# Closed form for the Landau-level shift of a 2D polaron: where do the Gamma functions come from?

**Question.** An electron confined to a plane couples to bulk longitudinal optical (LO) phonons, and a magnetic field is applied perpendicular to the plane. At second order in the coupling, the ground-level shift is supposed to collapse to a ratio of Gamma functions of $\omega/\omega_c$. I can write down the sum over Landau levels, but I cannot get from there to the closed form. How is it done, what are the low- and high-field limits, and how does the cyclotron mass follow? I would also like to see numbers for a CdTe quantum well at 12 T.

---

**Answer.** Turn each energy denominator into an exponential integral. The sum over Landau levels then becomes a single oscillator matrix element, the wavevector integral becomes a Gamma function, and the last integral is a Beta function. The same route gives every level $n$ with $n\omega_c<\omega$, and hence the cyclotron mass.

## Premises and conventions

- There is one electron of charge $-e$ and band mass $m_b$, with a parabolic band, in a sheet of zero thickness. Spin is left out. Energies are counted from the subband edge.
- The field $B$ is perpendicular to the sheet. I write $\omega_c=eB/m_b$, $l^2=\hbar/(eB)$ and $x=\omega_c/\omega$.
- The phonons are bulk LO modes with one frequency $\omega$, initially in their vacuum state (zero temperature).
- The coupling is the Fröhlich interaction $\sum_{\mathbf q}(V_{\mathbf q}b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\text{h.c.})$ in a volume $\mathcal V=AL$, with

$$|V_{\mathbf q}|^2=\frac{4\pi\alpha(\hbar\omega)^2r_p}{\mathcal V q^2},\qquad r_p=\sqrt{\frac{\hbar}{2m_b\omega}},$$

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m_b}{2\hbar\omega}} .$$

- Energies are taken to second order in $V_{\mathbf q}$, that is, to first order in $\alpha$. For level $n$ I require $nx<1$, so that every energy denominator is positive.

## Step 1: the sum over Landau levels

Let $\boldsymbol\pi=\mathbf p+e\mathbf A$. Then $[\pi_x,\pi_y]=-i\hbar eB$, and

$$a=\frac{l}{\sqrt2\,\hbar}(\pi_x-i\pi_y)$$

satisfies $[a,a^\dagger]=1$. The electron energy is $\hbar\omega_c(a^\dagger a+\tfrac12)$.

Split the in-plane position as $\boldsymbol\rho=\mathbf R+\boldsymbol\xi$, where $\boldsymbol\xi=(\pi_y,-\pi_x)/(eB)$. The guiding centre $\mathbf R$ commutes with $\boldsymbol\pi$. For an in-plane wavevector $\mathbf k$ this gives

$$e^{i\mathbf k\cdot\boldsymbol\rho}=e^{i\mathbf k\cdot\mathbf R}e^{i\mathbf k\cdot\boldsymbol\xi}.$$

In second order a phonon is emitted and reabsorbed, so the guiding-centre factors combine to $e^{i\mathbf k\cdot\mathbf R}e^{-i\mathbf k\cdot\mathbf R}=1$. The effective operator within a degenerate Landau level is therefore a multiple of the identity. Every state of the level shifts equally, by

$$\Delta E_n=-\sum_{\mathbf q}|V_{\mathbf q}|^2\sum_{m=0}^\infty\frac{|\langle m|e^{i\mathbf k\cdot\boldsymbol\xi}|n\rangle|^2}{\hbar\omega+(m-n)\hbar\omega_c}.$$

The matrix element does not contain $q_z$, so that sum can be done first:

$$\sum_{q_z}\frac1{k^2+q_z^2}\to\frac{L}{2\pi}\int_{-\infty}^{\infty}\frac{dq_z}{k^2+q_z^2}=\frac{L}{2k}.$$

The remaining coupling is $2\pi\alpha(\hbar\omega)^2r_p/(Ak)$. Its factor $1/k$ cancels the $k$ of the plane measure $A\,k\,dk/(2\pi)$, leaving

$$\Delta E_n=-\alpha\hbar\omega\,r_p\int_0^\infty dk\sum_{m=0}^\infty\frac{|\langle m|e^{i\mathbf k\cdot\boldsymbol\xi}|n\rangle|^2}{1+(m-n)x}.\tag{1}$$

## Step 2: summing the levels

Since $nx<1$, each denominator can be written as

$$\frac1{1+(m-n)x}=\int_0^\infty dt\,e^{-t}e^{-(m-n)xt}.$$

All terms are positive, so sums and integrals may be exchanged. With $\tau=xt$ we need

$$G_n=\sum_m|\langle m|e^{i\mathbf k\cdot\boldsymbol\xi}|n\rangle|^2e^{-(m-n)\tau}.$$

The operator $\mathbf k\cdot\boldsymbol\xi$ is linear in $a$ and $a^\dagger$, and its variance in the lowest level is $s=k^2l^2/2$. After a phase is absorbed into $a$, which leaves the moduli unchanged, $\mathbf k\cdot\boldsymbol\xi=\sqrt s\,(a+a^\dagger)$. With $N=a^\dagger a$,

$$G_n=\langle n|e^{\tau N}e^{i\sqrt s(a+a^\dagger)}e^{-\tau N}e^{-i\sqrt s(a+a^\dagger)}|n\rangle .$$

Three identities put this in normal order:

- $e^{i\sqrt s(a+a^\dagger)}=e^{-s/2}e^{i\sqrt s\,a^\dagger}e^{i\sqrt s\,a}$
- $e^{\tau N}a\,e^{-\tau N}=e^{-\tau}a$ and $e^{\tau N}a^\dagger e^{-\tau N}=e^{\tau}a^\dagger$
- $e^{\mu a}e^{\nu a^\dagger}=e^{\mu\nu}e^{\nu a^\dagger}e^{\mu a}$

In the last one $\mu=i\sqrt s\,e^{-\tau}$ and $\nu=-i\sqrt s$, so $\mu\nu=se^{-\tau}$. The result is

$$G_n=e^{-s(1-e^{-\tau})}\langle n|e^{\beta a^\dagger}e^{\gamma a}|n\rangle,$$

with $\beta=i\sqrt s(e^\tau-1)$ and $\gamma=-i\sqrt s(1-e^{-\tau})$. Expanding both exponentials, only equal powers of $a^\dagger$ and $a$ contribute, and $\langle n|a^{\dagger j}a^j|n\rangle=n!/(n-j)!$. Hence

$$G_n=e^{-s(1-e^{-\tau})}\sum_{j=0}^n\binom nj\frac{\left[s(e^\tau-1)(1-e^{-\tau})\right]^j}{j!}.\tag{2}$$

For $n=0$ just the exponential prefactor is left.

## Step 3: the wavevector integral

Because $l^2=2r_p^2/x$, we have $s=r_p^2k^2/x$ and $r_p\,dk=\tfrac12\sqrt x\,s^{-1/2}ds$. Each power of $s$ gives a Gamma function:

$$\int_0^\infty ds\,s^{j-1/2}e^{-s(1-e^{-\tau})}=\frac{\Gamma(j+\frac12)}{(1-e^{-\tau})^{j+1/2}}.$$

The factors $(1-e^{-\tau})^j$ cancel, and

$$\Delta E_n=-\frac{\alpha\hbar\omega\sqrt x}{2}\sum_{j=0}^n\binom nj\frac{\Gamma(j+\frac12)}{j!}\int_0^\infty dt\,e^{-t}\frac{(e^{xt}-1)^j}{\sqrt{1-e^{-xt}}}.\tag{3}$$

## Step 4: the Beta function

Substitute $u=e^{-xt}$, so that $e^{-t}=u^{1/x}$ and $dt=-du/(xu)$. The integral in (3) becomes

$$\frac1x\int_0^1du\,u^{1/x-j-1}(1-u)^{j-1/2}=\frac{\Gamma(1/x-j)\,\Gamma(j+\frac12)}{x\,\Gamma(1/x+\frac12)}.$$

It converges because $j\le n<1/x$. For $n=0$, using $\Gamma(\tfrac12)^2=\pi$,

$$\boxed{\Delta E_0=-\frac{\pi\alpha}{2}\hbar\omega\,F(x),\qquad F(x)=\frac{\Gamma(1/x)}{\sqrt x\,\Gamma(1/x+\frac12)}}\tag{4}$$

For the higher levels, apply $\Gamma(z+1)=z\Gamma(z)$ repeatedly to $\Gamma(1/x-j)$:

$$\frac{\Delta E_n}{\Delta E_0}=\sum_{j=0}^n\binom nj\frac{c_j^2}{j!}\,\frac{x^j}{\prod_{i=1}^j(1-ix)},\qquad c_j=\frac{\Gamma(j+\frac12)}{\Gamma(\frac12)}.\tag{5}$$

The empty product at $j=0$ equals 1. The first coefficients are $c_0=1$, $c_1=\tfrac12$ and $c_2=\tfrac34$. In particular,

$$\Delta E_1=\Delta E_0\left[1+\frac{x}{4(1-x)}\right],\qquad x<1.\tag{6}$$

## Step 5: the two limits

**High field, $n=0$.** As $x\to\infty$, $\Gamma(1/x)/x\to1$ and $\Gamma(1/x+\tfrac12)\to\sqrt\pi$. Therefore

$$\Delta E_0\to-\frac\alpha2\sqrt{\pi x}\;\hbar\omega .$$

**Low field.** Put $y=xt$ in the $n=0$ case of (3) and compare with (4):

$$F(x)=\frac1{\sqrt{\pi x}}\int_0^\infty dy\,\frac{e^{-y/x}}{\sqrt{1-e^{-y}}}.$$

Near $y=0$,

$$\frac1{\sqrt{1-e^{-y}}}=y^{-1/2}\left(1+\frac y4+\frac{y^2}{96}+\dots\right).$$

Watson's lemma allows term-by-term integration as $x\to0$, and gives the asymptotic series

$$F(x)=1+\frac x8+\frac{x^2}{128}+O(x^3).$$

At fixed $n$, (5) expands as

$$\frac{\Delta E_n}{\Delta E_0}=1+\frac{nx}4+\left[\frac n4+\frac{9n(n-1)}{64}\right]x^2+O(x^3).$$

Multiplying the two series, the coefficient of $x$ is $\tfrac18+\tfrac n4$. The coefficient of $x^2$ is

$$\frac1{128}+\frac n{32}+\frac n4+\frac{9n(n-1)}{64}=\frac{18n(n+1)+1}{128}.$$

So

$$\Delta E_n=-\frac{\pi\alpha}2\hbar\omega\left[1+\frac{(2n+1)x}8+\frac{18n(n+1)+1}{128}x^2+O(x^3)\right].\tag{7}$$

At $x=0$ all levels share the zero-field shift $-\pi\alpha\hbar\omega/2$.

## Step 6: the cyclotron mass

Define $m_c=eB/\omega_c^*$, where $\hbar\omega_c^*$ is the spacing between levels 0 and 1 including their shifts. From (4) and (6),

$$\frac{\omega_c^*}{\omega_c}=1+\frac{\Delta E_1-\Delta E_0}{x\hbar\omega}=1-\delta,\qquad\delta=\frac{\pi\alpha}8\,\frac{F(x)}{1-x}.$$

To first order in $\alpha$ the inverse is $m_c/m_b=1+\delta$. Since $F(x)/(1-x)=1+9x/8+O(x^2)$,

$$\frac{m_c}{m_b}=1+\frac{\pi\alpha}8+\frac{9\pi\alpha}{64}x+O(x^2).\tag{8}$$

The term linear in $x$ comes from the $x^2$ term of the level shifts, because the spacing is divided by $x$.

## Numbers: a CdTe well at 12 T

Treat the well as the ideal sheet above, coupled to bulk CdTe phonons. The compiled values listed by Rakita (2019) for 300 K are $\varepsilon_s$ = 10.2, $\varepsilon_\infty$ = 7.2 and an LO wavenumber of 168 cm⁻¹. They enter as fixed parameters of the zero-temperature model. The band mass is an assumed model parameter, $m_b/m_e$ = 0.1, so the results below belong to this model.

| Quantity | Value |
|---|---|
| $\hbar\omega$ | 20.8 meV |
| $\hbar\omega_c$ | 13.9 meV |
| $x$ | 0.667 |
| $\alpha$ | 0.330 |
| $F(x)$ | 1.085 |
| $\Delta E_0$ at zero field | −10.8 meV |
| $\Delta E_0$ at 12 T, from (4) | −11.7 meV |

The field thus deepens the polaron shift of the lowest level by 0.923 meV. The series through $x^2$ gives $F$ = 1.087, within one percent of the closed form.

The mass is a different matter. Its correction contains $F/(1-x)$, which equals 3.26 here, while the truncated series $1+9x/8$ gives 1.75. The low-field formula (8) therefore misses a large part of the first-order correction at this field.

The magnetic field $B$ is varied in the figure, which shows the first-order mass correction in units of its zero-field value $\pi\alpha/8$, with $m_b/m_e$ = 0.1 and $\hbar\omega$ = 20.8 meV held fixed. The closed form and the low-field series start together, but the closed form then bends upwards ever more steeply as $x$ approaches 1, while the series stays a straight line.

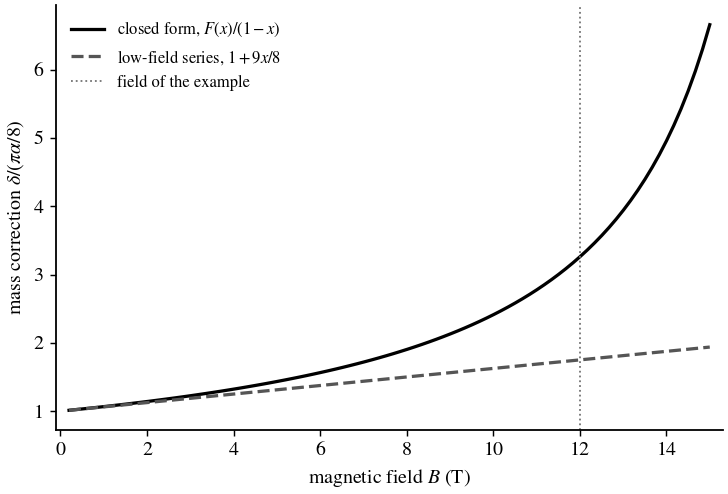

The closed form gives $\delta$ = 0.423. The expressions $1+\delta$ and $1/(1-\delta)$ agree to first order in $\alpha$, yet they evaluate to 1.42 and 1.73. That difference is of order $\alpha^2$, which this calculation does not determine, so I would not quote a cyclotron mass for these parameters at 12 T. For the lowest level, the second-order result is $\Delta E_0$ = −11.7 meV.